LECTURER: Problem. Hexagonal ice Ih is modelled as a network of N water molecules with periodic boundaries. Each oxygen is a vertex with four bonds, and each bond joins a vertex of sublattice A to one of sublattice B. Each bond holds one proton, which sits near one end or the other. The ice rule demands two near protons and two far protons at every vertex. All arrangements that obey the rule are equally probable and stay frozen in as T → 0, and no other disorder contributes.

The sample contains n = 0.25 mol of molecules. A calorimetric reading, made up for this exercise, gives a missing entropy of 0.85 J/K with an uncertainty of ±0.02 J/K.

(a) Derive Pauling's estimate of the residual entropy S₀ per mole of molecules.
(b) Find the sample's entropy and compare it with the reading.
(c) Decide whether the estimate lies above or below the model's true value.

STUDENT: Let me start with (a). A molecule has four bonds with two states each. Why not 2⁴ states per molecule?

LECTURER: Because each bond belongs to two molecules. N vertices have 4N bond ends, hence 2N bonds. Without the ice rule there are 2²ᴺ = 4ᴺ arrangements, which is 2² per molecule.

STUDENT: And the rule then removes most of them?

LECTURER: Place every proton at random, with probability 1/2 for each end. The four bonds at one vertex have 2⁴ = 16 equally likely states. Choosing which two protons are near gives 4!/(2! 2!) = 6 allowed states. One vertex therefore obeys the rule with probability 6/16 = 3/8.

Pauling's estimate multiplies these probabilities as if the vertices were independent:

Ω ≈ 2²ᴺ × (3/8)ᴺ = (3/2)ᴺ.

So W = Ω^(1/N) ≈ 3/2 per molecule.

STUDENT: I object to "independent". Neighbours share a proton. If it is near me, it is far from my neighbour.

LECTURER: Test that on two vertices which share one bond. Fix the shared proton. If it is near a vertex, one of that vertex's other three protons must be near: 3 choices out of 8. If it is far, two of the other three must be near: again 3 out of 8. The probability is 3/8 at each vertex whichever end the shared proton takes, so the joint probability is (3/8)². One shared bond creates no correlation.

STUDENT: Then where does the approximation enter?

LECTURER: Through closed loops of bonds. We need them for (c). First, the entropy. Boltzmann's formula for equally probable arrangements is S = k_B ln Ω. For one mole, N = N_A, and R = N_A k_B, so

S₀ = k_B ln (3/2)^(N_A) = R ln(3/2)
= 8.314 J/(mol K) × 0.4055
= 3.37 J/(mol K).

STUDENT: For (b) I multiply by the amount:

S = n S₀ = 0.25 mol × 3.37 J/(mol K) = 0.843 J/K.

The reading is higher. Does that refute the estimate?

LECTURER: Compare the difference with the uncertainty. Reading minus estimate is 0.0072 J/K, which is smaller than 0.02 J/K. The two agree within the stated uncertainty.

STUDENT: Perhaps the reading is too blunt to test anything. Would it also allow protons that ignore the ice rule?

LECTURER: Calculate that case. With 2² arrangements per molecule,

S = n R ln 4 = 2.88 J/K.

This exceeds the reading by 2.03 J/K, more than ten times the uncertainty. The reading rejects unrestricted protons.

You can also turn the reading into a number of arrangements per molecule:

W = exp[S/(nR)]
= exp[0.85 J/K ÷ (0.25 mol × 8.314 J/(mol K))]
= 1.505.

The units cancel in the exponent. To first order the uncertainty is δW = W δS/(nR) = 0.014, and 3/2 lies inside that interval.

W, the number of arrangements per molecule, runs along the horizontal axis, and the curve gives the entropy S = nR ln W of the sample with n fixed at 0.25 mol. At Pauling's W = 3/2 the curve passes just below the reading of 0.85 J/K, but stays inside the limits set by ±0.02 J/K.

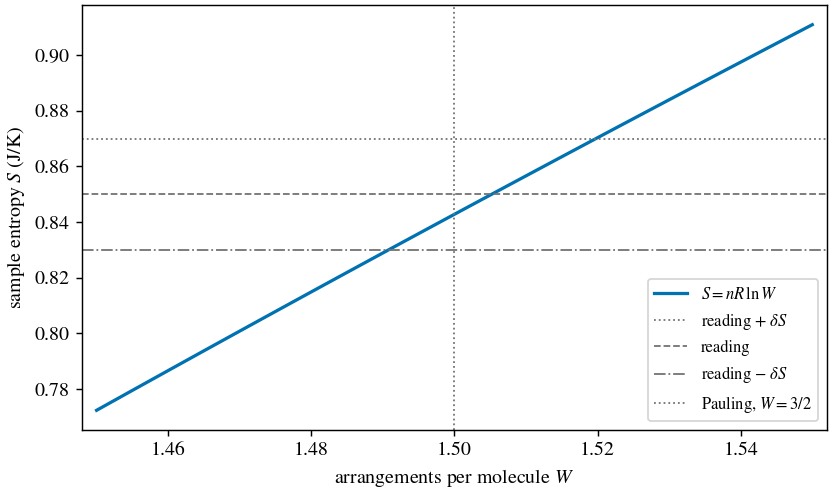

STUDENT: Now (c). You neglected loops. Why should that make the estimate too low? An approximation could err either way.

LECTURER: The neglect alone settles nothing. The sign of the loop terms does. Give each bond a variable σ = +1 if its proton is near the A end and σ = −1 if it is near the B end. At every vertex the ice rule reads σ₁ + σ₂ + σ₃ + σ₄ = 0. Define

f = (3/8) [1 − (1/3)(σ₁σ₂ + σ₁σ₃ + σ₁σ₄ + σ₂σ₃ + σ₂σ₄ + σ₃σ₄) + σ₁σ₂σ₃σ₄].

STUDENT: Let me check it. Two plus and two minus: the pair sum is −2 and the product is +1, so f = (3/8)(1 + 2/3 + 1) = 1. Three against one: the pair sum is 0 and the product is −1, so f = 0. All equal: the pair sum is 6 and the product is +1, so f = (3/8)(1 − 2 + 1) = 0. It is 1 when the rule holds and 0 otherwise.

LECTURER: So Ω is the product of f over all vertices, summed over all σ. Expand the product. A term containing some σ to the first power cancels between σ = +1 and σ = −1. In a surviving term, each bond is picked at both of its ends or at neither. The picked bonds form a set G with 0, 2 or 4 of them at every vertex. Let m be the number of vertices with exactly two. Then

Ω = (3/2)ᴺ Σ_G (−1/3)ᵐ.

The empty set contributes 1, which is Pauling's estimate. Every other G contains closed loops.

STUDENT: There are minus signs in that sum. The loops could lower Ω.

LECTURER: Count the bonds of G by their A ends, then by their B ends. Let m_A and m_B be the numbers of vertices with two picked bonds on each sublattice, and q_A and q_B the numbers with four. Both counts give the same total:

2m_A + 4q_A = 2m_B + 4q_B, so m_A − m_B = 2(q_B − q_A).

Thus m_A and m_B differ by an even number, and m = m_A + m_B is even. Every term is positive, and Ω ≥ (3/2)ᴺ. Taking the logarithm gives S₀ ≥ R ln(3/2) per mole. Pauling's value is a lower bound for this model.

STUDENT: I'd like to see that on a case I can count by hand.

LECTURER: Take the smallest periodic cell of the hexagonal network, with vertices A1, B1, A2 and B2. Three bonds join A1 to B1 within one layer, and three join A2 to B2 within the next. Single bonds B1–A2 and B2–A1 connect the layers.

STUDENT: Suppose the proton on B1–A2 is near B1. Then B1 needs one near proton from its triple, which can be chosen in 3 ways. The other two are near A1, so the proton on B2–A1 must be near B2. The second triple also has 3 ways. That makes 9, and reversing every proton gives another 9. The total is 18.

LECTURER: Now use the loop sum. The single bonds are both absent from G or both present. If absent, each triple contributes 0 or 2 bonds, with weight 1 + 3 × (1/9) = 4/3. If present, each triple contributes 1 or 3 bonds, with weight 3 × (1/9) + 1 = 4/3. The sum is (4/3)² + (4/3)² = 32/9, and

Ω = (3/2)⁴ × 32/9 = 18.

Your count agrees, and it exceeds Pauling's (3/2)⁴ = 5.06.

STUDENT: So the answers are: (a) S₀ = R ln(3/2) = 3.37 J/(mol K); (b) 0.843 J/K for the sample, in agreement with the reading; (c) a lower bound, because every loop term is positive.